# L-BFGS: the two-loop recursion, its cost and its initial scale

## Conventions

A geometry optimisation minimises the energy $E(x)$ of $N$ atoms over $n=3N$ Cartesian coordinates. The gradient $g=\nabla E$ is minus the vector of forces. Vectors are real columns, $u\cdot v=u^Tv$, and $I$ is the identity matrix. A quasi-Newton method moves along the direction $-Mg$, where $M$ is a symmetric model of the inverse Hessian. The limited-memory Broyden–Fletcher–Goldfarb–Shanno method (L-BFGS) builds $M$ from the last $m$ steps.

We label the last $m+1$ geometries $x_0,\dots,x_m$, oldest first, and write $g=g_m$ for the current gradient. For $i=0,\dots,m-1$ define

$$s_i=x_{i+1}-x_i,\qquad y_i=g_{i+1}-g_i,\qquad \rho_i=\frac{1}{s_i\cdot y_i}.\tag{1}$$

Every stored pair is taken to satisfy the **curvature condition** $s_i\cdot y_i>0$. Without a subscript, $s$ and $y$ mean the newest pair, $i=m-1$.

Let $E$ be twice continuously differentiable along the newest step. The derivative of the gradient at $x_{m-1}+\tau s$ with respect to $\tau$ is the Hessian times $s$. Integration from $\tau=0$ to $1$ gives

$$y=\bar As,\qquad \bar A=\int_0^1\nabla^2E(x_{m-1}+\tau s)\,d\tau .\tag{2}$$

The symmetric matrix $\bar A$ is the **averaged Hessian**. For the bounds on the scale we take it to be positive semidefinite. Zero eigenvalues are admitted because a rigid translation leaves the energy of a free particle unchanged. We write $\lambda_{\max}$ for its largest eigenvalue and $\lambda_{\min}$ for its smallest **nonzero** eigenvalue.

## The result

Start from $M_0=\gamma I$ with

$$\gamma=\frac{s\cdot y}{y\cdot y},\tag{3}$$

and apply $m$ BFGS updates, oldest pair first, to obtain $M_m$. The product $M_mg$ follows from three stages that form no matrix.

**Backward loop.** Set $q_m=g$. For $i=m-1,\dots,0$, compute

$$a_i=\rho_i\,s_i\cdot q_{i+1},\qquad q_i=q_{i+1}-a_iy_i,\tag{4}$$

and keep the numbers $a_i$.

**Scaling.** Set $z_0=\gamma q_0$.

**Forward loop.** For $i=0,\dots,m-1$, compute

$$z_{i+1}=z_i+s_i\,(a_i-\rho_i\,y_i\cdot z_i).\tag{5}$$

Then $M_mg=z_m$, and the search direction is $-z_m$. The work is $4mn+n+2m$ multiplications, and the stored pairs occupy $2mn$ numbers. The scale is the inverse of a Rayleigh quotient of $\bar A$ and obeys

$$\frac{1}{\lambda_{\max}}\le\gamma\le\frac{1}{\lambda_{\min}}.\tag{6}$$

At the next geometry the oldest pair is dropped, the new pair is added, and the construction restarts from $M_0$ with the new $\gamma$.

## Derivation A: unrolling the matrix product

### The update

This route starts from the inverse BFGS update in product form,

$$M_{i+1}=V_i^TM_iV_i+\rho_is_is_i^T,\qquad V_i=I-\rho_iy_is_i^T.\tag{7}$$

Since $\rho_i\,s_i\cdot y_i=1$, we have $V_iy_i=0$ and therefore $M_{i+1}y_i=s_i$. This is the secant condition: the updated model maps the change of gradient onto the step that caused it.

### A closed form for the matrix

Define the ordered products $P_i=V_iV_{i+1}\cdots V_{m-1}$, with $P_m=I$, so that $P_i=V_iP_{i+1}$. Multiply (7) by $P_{i+1}^T$ on the left and by $P_{i+1}$ on the right:

$$P_{i+1}^TM_{i+1}P_{i+1}-P_i^TM_iP_i=\rho_i\,P_{i+1}^Ts_is_i^TP_{i+1}.$$

Summed over $i=0,\dots,m-1$, the left side telescopes to $M_m-P_0^TM_0P_0$. With $M_0=\gamma I$,

$$M_m=\gamma P_0^TP_0+\sum_{i=0}^{m-1}\rho_i\,P_{i+1}^Ts_is_i^TP_{i+1}.\tag{8}$$

### The right-hand factors give the backward loop

When (8) acts on $g$, the first objects needed are the vectors $q_i=P_ig$. They satisfy $q_m=g$ and

$$q_i=V_iq_{i+1}=q_{i+1}-y_i\,(\rho_i\,s_i\cdot q_{i+1}).$$

This is (4). The number in brackets, $a_i$, is also the scalar $\rho_is_i^TP_{i+1}g$ in term $i$ of the sum, so one pass supplies all the coefficients. With $z_0=\gamma q_0$,

$$M_mg=P_0^Tz_0+\sum_{i=0}^{m-1}a_i\,P_{i+1}^Ts_i.\tag{9}$$

### The left-hand factors give the forward loop

Transposition reverses the order of a product, so $P_i^T=P_{i+1}^TV_i^T$. A term $P_i^Tz_i$ therefore merges with term $i$ of the sum:

$$P_i^Tz_i+a_iP_{i+1}^Ts_i=P_{i+1}^Tz_{i+1},\qquad z_{i+1}=V_i^Tz_i+a_is_i.$$

Because $V_i^Tz_i=z_i-\rho_is_i\,(y_i\cdot z_i)$, this definition of $z_{i+1}$ is (5). Merging for $i=0,1,\dots,m-1$ uses up the sum in (9) and leaves $M_mg=P_m^Tz_m=z_m$.

Equation (8) also gives

$$g\cdot M_mg=\gamma\,\lVert q_0\rVert^2+\sum_{i=0}^{m-1}\frac{a_i^2}{\rho_i}.\tag{10}$$

Under the curvature condition no term is negative. If all of them vanish, every $a_i$ is zero, so $q_0=g$ and then $g=0$. Hence $M_m$ is positive definite, and $-z_m$ points downhill whenever $g\ne0$.

### Cost

A dot product takes $n$ multiplications, and so does adding a multiple of one vector to another.

| Stage | Operations | Multiplications |
|---|---|---|
| Backward loop | $m$ dot products, $m$ factors $\rho_i$, $m$ vector updates | $m(2n+1)$ |
| Scaling | one vector times $\gamma$ | $n$ |
| Forward loop | $m$ dot products, $m$ factors $\rho_i$, $m$ vector updates | $m(2n+1)$ |

The sum is $4mn+n+2m$, with leading term $4mn$. The pairs take $2mn$ numbers. The loops also need the $2m$ scalars $\rho_i$ and $a_i$, and one work vector that holds first $q$ and then $z$. Accepting a new pair costs a further $2n$ multiplications for $s\cdot y$ and $y\cdot y$, and two divisions for its $\rho$ and for $\gamma$.

### The scale from the spectrum

Expand $s=\sum_jc_jv_j$ in orthonormal eigenvectors of $\bar A$ with eigenvalues $\lambda_j$. By (2), $y=\sum_j\lambda_jc_jv_j$, so $s\cdot y=\sum_j\lambda_jc_j^2$ and $y\cdot y=\sum_j\lambda_j^2c_j^2$. With $u=\bar A^{1/2}s$,

$$\frac1\gamma=\frac{u^T\bar Au}{u^Tu}=\sum_j\omega_j\lambda_j,\qquad \omega_j=\frac{\lambda_jc_j^2}{\sum_l\lambda_lc_l^2}.\tag{11}$$

Thus $1/\gamma$ is the Rayleigh quotient of $\bar A$ at $u$. The weights $\omega_j$ are non-negative, add up to one, and vanish on the zero modes. A weighted mean of the nonzero eigenvalues lies between $\lambda_{\min}$ and $\lambda_{\max}$, and taking reciprocals gives (6).

## Derivation B: minimising a quadratic model

### The update

This route works with a model $B_i$ of the Hessian itself, starting from $B_0=I/\gamma$. Given a positive definite $B_i$, define the next model by its quadratic form for an arbitrary displacement $d$:

$$d^TB_{i+1}d=\min_t\left[(d-ts_i)^TB_i(d-ts_i)\right]+\rho_i\,(y_i\cdot d)^2.\tag{12}$$

The first term removes the old stiffness along $s_i$ by letting the displacement relax in that direction. The second inserts the stiffness given by the new pair. The minimum lies at $t=s_i^TB_id/(s_i^TB_is_i)$, and substitution gives

$$B_{i+1}=B_i-\frac{B_is_is_i^TB_i}{s_i^TB_is_i}+\rho_iy_iy_i^T.\tag{13}$$

This is the direct BFGS update, and it satisfies $B_{i+1}s_i=y_i$.

Both terms of (12) are non-negative. The first is positive unless $d$ is a multiple of $s_i$, and for a nonzero multiple of $s_i$ the second is positive. By induction every $B_i$ is positive definite.

### Removing one pair from the problem

For a given vector $q_i$, call the minimisation of

$$\Phi_i(d)=\tfrac12\,d^TB_id-q_i\cdot d$$

the problem of level $i$. Its unique solution is $z_i=B_i^{-1}q_i$. We want the solution at level $m$ with $q_m=g$, and we reduce level $i+1$ to level $i$ by a suitable choice of $q_i$.

Insert (12) into $\Phi_{i+1}$ and put $d=w+ts_i$. The map from $(d,t)$ to $(w,t)$ is one-to-one, so the two nested minimisations become a joint minimisation over $w$ and $t$. Using $y_i\cdot s_i=1/\rho_i$, the function to minimise is

$$\Psi(w,t)=\tfrac12\,w^TB_iw+\tfrac12\,\rho_i\left(y_i\cdot w+\frac{t}{\rho_i}\right)^2-q_{i+1}\cdot w-t\,q_{i+1}\cdot s_i.$$

Its quadratic part is positive unless both $w$ and $t$ vanish, so its stationary point is its minimum. Setting the derivatives with respect to $t$ and $w$ to zero gives

$$y_i\cdot w+\frac{t}{\rho_i}=s_i\cdot q_{i+1},\tag{14}$$

$$B_iw+\rho_i\left(y_i\cdot w+\frac{t}{\rho_i}\right)y_i=q_{i+1}.\tag{15}$$

Equation (14) fixes the bracket in (15) before $w$ is known. The coefficient of $y_i$ is then $\rho_i\,s_i\cdot q_{i+1}$, which we name $a_i$, and (15) becomes

$$B_iw=q_{i+1}-a_iy_i.$$

This is the problem of level $i$ with the vector $q_i$ of (4), so $w=z_i$. Returning to (14) gives $t=a_i-\rho_i\,y_i\cdot z_i$. The solution at level $i+1$ is $z_{i+1}=w+ts_i$, which is (5).

The vectors $q_i$ have to be passed down from level $m$ to level $0$ before any $z_i$ is known: this is the backward loop. At level $0$ the solution is $z_0=B_0^{-1}q_0=\gamma q_0$. The solutions are then passed up again: this is the forward loop. It ends with $z_m=B_m^{-1}g$, the product of the inverse Hessian model with the gradient.

### Cost

Let $W_i$ be the number of multiplications needed to solve level $i$. Going down one level takes $n+1$ for $a_i$ and $n$ for $q_i$. Coming back takes $n+1$ for $t$ and $n$ for $w+ts_i$. Hence

$$W_{i+1}=W_i+4n+2,\qquad W_0=n,$$

and $W_m=4mn+n+2m$. Each level adds the two vectors $s_i$ and $y_i$ to the data, which makes $2mn$ stored numbers.

### The scale from least squares and two inequalities

Choose the multiple of the identity that best satisfies the secant condition for the newest pair, by minimising

$$\lVert s-\gamma y\rVert^2=s\cdot s-2\gamma\,s\cdot y+\gamma^2\,y\cdot y.$$

The minimum is at the value (3).

Let $\tilde s$ be $s$ with its component in the null space of $\bar A$ removed. Then $y=\bar A\tilde s$ lies in the range of $\bar A$, and $s\cdot y=\tilde s\cdot y$. On that range $\bar A$ is invertible, so $\gamma=y^T\bar A^{-1}y/(y^Ty)$ is a Rayleigh quotient of the inverse. Putting $y=\bar A^{1/2}u$ turns it into $u^Tu/(u^T\bar Au)$, the inverse of a Rayleigh quotient of $\bar A$.

By the Rayleigh–Ritz theorem, every vector $v$ in the range satisfies

$$\lambda_{\min}\,v\cdot v\le v^T\bar Av\le\lambda_{\max}\,v\cdot v.\tag{16}$$

Expand a non-negative quadratic form and apply the upper inequality to $v=y$:

$$0\le\left(\tilde s-\frac{y}{\lambda_{\max}}\right)^T\bar A\left(\tilde s-\frac{y}{\lambda_{\max}}\right)=s\cdot y-\frac{2\,y\cdot y}{\lambda_{\max}}+\frac{y^T\bar Ay}{\lambda_{\max}^2}\le s\cdot y-\frac{y\cdot y}{\lambda_{\max}}.$$

This gives $\gamma\ge1/\lambda_{\max}$. Next expand a square and apply the lower inequality to $v=\tilde s$, for which it reads $\lambda_{\min}\,\tilde s\cdot\tilde s\le s\cdot y$:

$$0\le\lVert y-\lambda_{\min}\tilde s\rVert^2=y\cdot y-2\lambda_{\min}\,s\cdot y+\lambda_{\min}^2\,\tilde s\cdot\tilde s\le y\cdot y-\lambda_{\min}\,s\cdot y.$$

This gives $\gamma\le1/\lambda_{\min}$ and completes (6).

## What each route assumes

**Route A** takes the inverse update (7) as its definition. The unrolling is an algebraic identity that requires $s_i\cdot y_i\ne0$ and is indifferent to the sign. It holds for any starting matrix if the scaling stage is replaced by $z_0=M_0q_0$. The curvature condition enters afterwards, in (10), to make the direction point downhill. The bound on $\gamma$ uses the spectral theorem and the absence of negative eigenvalues, which keeps the weights in (11) non-negative.

**Route B** takes the relaxed quadratic form (12) as its definition and makes no use of (7). It needs a positive definite $B_0$ and the curvature condition at every level from the outset, to make each stationary point a minimum. It obtains the formula for $\gamma$ from a least-squares criterion, whereas route A takes that formula as given. Its bounds use $\bar A$ on vectors in the span of $\tilde s$ and $y$. They therefore remain true with $\lambda_{\min}$ and $\lambda_{\max}$ replaced by the extreme Rayleigh quotients on that span.

**Both routes** use the Euclidean dot product, and both need (2) for the bounds on $\gamma$. In deriving the loops, neither assumes a quadratic energy or steps that end at line minima. They produce the same $z_m$ for every $g$, which proves $M_m=B_m^{-1}$: the updates (7) and (13) describe the same model.

The curvature condition cannot replace the premise that $\bar A$ is positive semidefinite. For $\bar A=\mathrm{diag}(1,-1)$ and $s=(2,1)^T$ we have $s\cdot y=3>0$ and $y\cdot y=5$. Then $\gamma=3/5$, which is below $1/\lambda_{\max}=1$.

## Two consequences of the scale

If $g$ is orthogonal to all stored $s_i$ and $y_i$, every correction in (4) and (5) vanishes and $M_mg=\gamma g$. The single number $\gamma$ therefore fixes the model on a subspace of dimension at least $n-2m$.

If the energy is multiplied by a positive constant, $g$ and the $y_i$ are multiplied by it, while $\gamma$ and the $\rho_i$ are divided by it. The $a_i$ and $z_i$ stay the same, so the step $-z_m$ is independent of the unit of energy.

## A check to do by hand

Take a made-up dimensionless quadratic energy with $n=3$, $m=2$ and

$$\bar A=\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix},\quad s_0=\begin{pmatrix}1\\0\\0\end{pmatrix},\quad s_1=\begin{pmatrix}0\\1\\1\end{pmatrix},\quad g=\begin{pmatrix}1\\2\\3\end{pmatrix}.$$

With $y_i=\bar As_i$, the backward loop gives $a_1$ = 2.50 and $a_0$ = 1.75. The scale is $\gamma$ = 0.667, between the bounds 0.293 and 1.71. The forward loop ends with $z_2$ = (2.17, 3.83, 3.33). Building $M_2$ from (7), or solving $B_2z=g$ with (13), gives the same vector.

## A model gold contact grain

### Cost

For a free Au particle of 561 atoms, $n$ = 1683. We keep $m$ = 10 pairs and compare with a dense symmetric matrix $M$ stored as one triangle.

| | Two loops | Dense matrix | Dense / two loops |
|---|---|---|---|
| Multiplications for $Mg$ | 69023 | $n^2$ = 2.83 × 10⁶ | 41.0 |
| Numbers stored for pairs or matrix | 33660 | $n(n+1)/2$ = 1.42 × 10⁶ | 42.1 |

The scale $\gamma$ alone fixes the model in at least 1663 of the 1683 dimensions.

### A spring model

Place the atoms on the face-centred cubic sites $(a_{\rm lat}/2)(X,Y,Z)$, with integers of even sum and an assumed lattice constant $a_{\rm lat}$ of 0.4 nm. The conditions $|X|,|Y|,|Z|\le k$ and $|X|+|Y|+|Z|\le2k$, with $k$ = 5, cut out a cuboctahedron of 561 atoms. We assume harmonic springs of stiffness $\kappa$ and rest length $b=a_{\rm lat}/\sqrt2$ between nearest neighbours:

$$E=\frac\kappa2\sum_{\text{bonds}}\left[e_{\alpha\beta}\cdot(\xi_\alpha-\xi_\beta)\right]^2.$$

Here $\xi_\alpha$ is the displacement of atom $\alpha$, and $e_{\alpha\beta}$ is the unit vector from site $\beta$ to site $\alpha$. The Hessian is constant and positive semidefinite, so it equals $\bar A$. The stiffnesses and scales below belong to this model.

We fit $\kappa$ to the bulk modulus $K=(C_{11}+2C_{12})/3$. The compiled room-temperature values for Au listed by Blaschke, $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa, give $K$ = 173 GPa. The infinite lattice has six bonds and a volume $a_{\rm lat}^3/4$ per atom. A uniform linear strain $\varepsilon$ therefore stores the energy density $6\kappa\varepsilon^2/a_{\rm lat}$. Equating this to $K\,(3\varepsilon)^2/2$ gives $\kappa=3Ka_{\rm lat}/4$ = 3.24 eV/Å².

The twelve neighbour directions, $(\pm1,\pm1,0)/\sqrt2$ and their permutations, satisfy $\sum ee^T=4I$ in three dimensions. Each atom of the particle has all or some of them. For each bond, $[e\cdot(\xi_\alpha-\xi_\beta)]^2\le2(e\cdot\xi_\alpha)^2+2(e\cdot\xi_\beta)^2$, and summing over bonds gives $\xi^T\bar A\xi\le8\kappa\,\xi\cdot\xi$. Hence $\lambda_{\max}\le8\kappa$, and by (6) every admissible step has $\gamma\ge1/(8\kappa)$ = 0.0386 Å²/eV.

### The scale for two steps

**Moving the central atom** by a vector $\delta$ changes its own gradient by $4\kappa\delta$ and that of each neighbour by $-\kappa\,e\,(e\cdot\delta)$. Then $s\cdot y=4\kappa\,\delta\cdot\delta$ and $y\cdot y=(16+4)\kappa^2\,\delta\cdot\delta$. The scale is $\gamma=1/(5\kappa)$ = 0.0618 Å²/eV.

**Dilating the whole particle** by a strain $\varepsilon$ stretches every bond by $\varepsilon b$. The gradient on atom $\alpha$ changes by $\kappa\varepsilon b\,f_\alpha$, where $f_\alpha=\sum_\beta e_{\alpha\beta}$ runs over its neighbours. Listing the neighbours that lie inside the cuboctahedron gives the table, with $f_\alpha$ stated for one representative of each kind of site.

| Site | Atoms | Neighbours | $\sqrt2\,f_\alpha$ | $f_\alpha\cdot f_\alpha$ |
|---|---|---|---|---|
| Interior | 309 | 12 | $(0,0,0)$ | 0 |
| Square face | $6(k-1)^2$ = 96 | 8 | $(4,0,0)$ | 8 |
| Triangular face | $4(k-1)(k-2)$ = 48 | 9 | $(2,2,2)$ | 6 |
| Edge | $24(k-1)$ = 96 | 7 | $(4,1,1)$ | 9 |
| Vertex | 12 | 5 | $(3,3,0)$ | 9 |

Half the total number of neighbours is the number of bonds, $N_b$ = 2820, and $S=\sum_\alpha f_\alpha\cdot f_\alpha$ = 2028. Since $s\cdot y=\kappa\varepsilon^2b^2N_b$ and $y\cdot y=\kappa^2\varepsilon^2b^2S$, the scale is $\gamma=N_b/(\kappa S)$ = 0.430 Å²/eV.

Read in reverse, (6) turns these two scales into information about the spectrum of the model. The first step places $\lambda_{\max}$ between $5\kappa$ = 16.2 eV/Å² and $8\kappa$ = 25.9 eV/Å². The second gives $\lambda_{\min}\le\kappa S/N_b$ = 2.33 eV/Å². The condition number $\lambda_{\max}/\lambda_{\min}$ of the model particle is therefore at least the ratio of the two scales, 6.95.

The scale $\gamma$ of each step is plotted against the size index $k$ at fixed $\kappa$ = 3.24 eV/Å², with $S$ from the table and $N_b=4k(5k^2+3k+1)$; whole values of $k$ are complete cuboctahedra, and our grain has $k$ = 5. Moving the central atom gives the same scale at every size, a factor $8/5$ above the lower bound, while the scale for a dilation grows almost linearly with $k$, because every bond contributes to $N_b$ but only surface atoms contribute to $S$. The ratio of the two curves, and with it the lower bound on the condition number, therefore rises with the size of the particle.

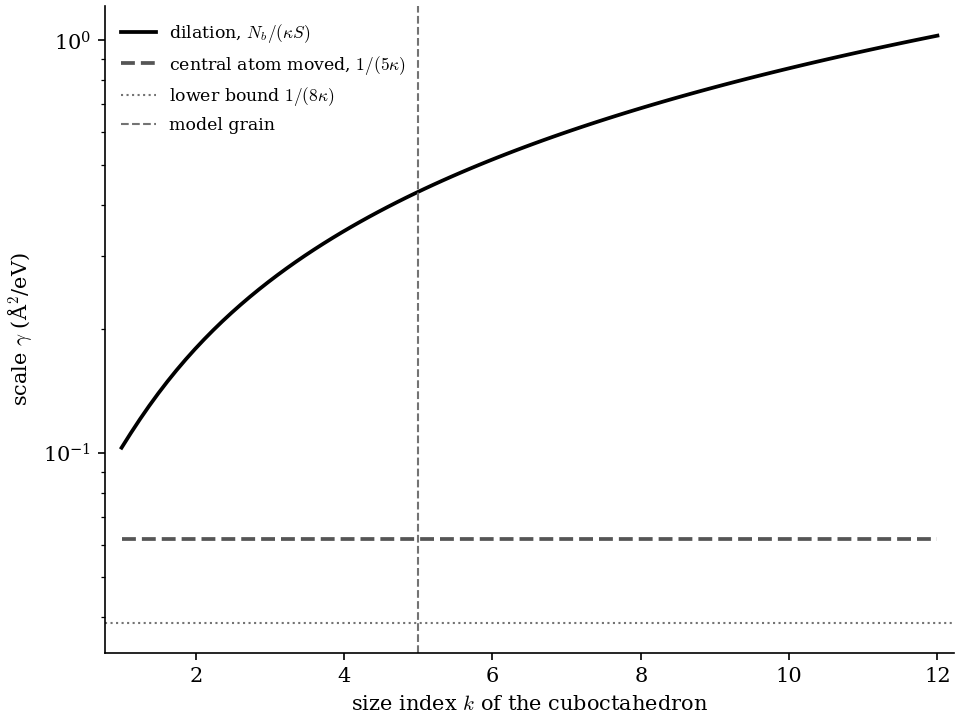

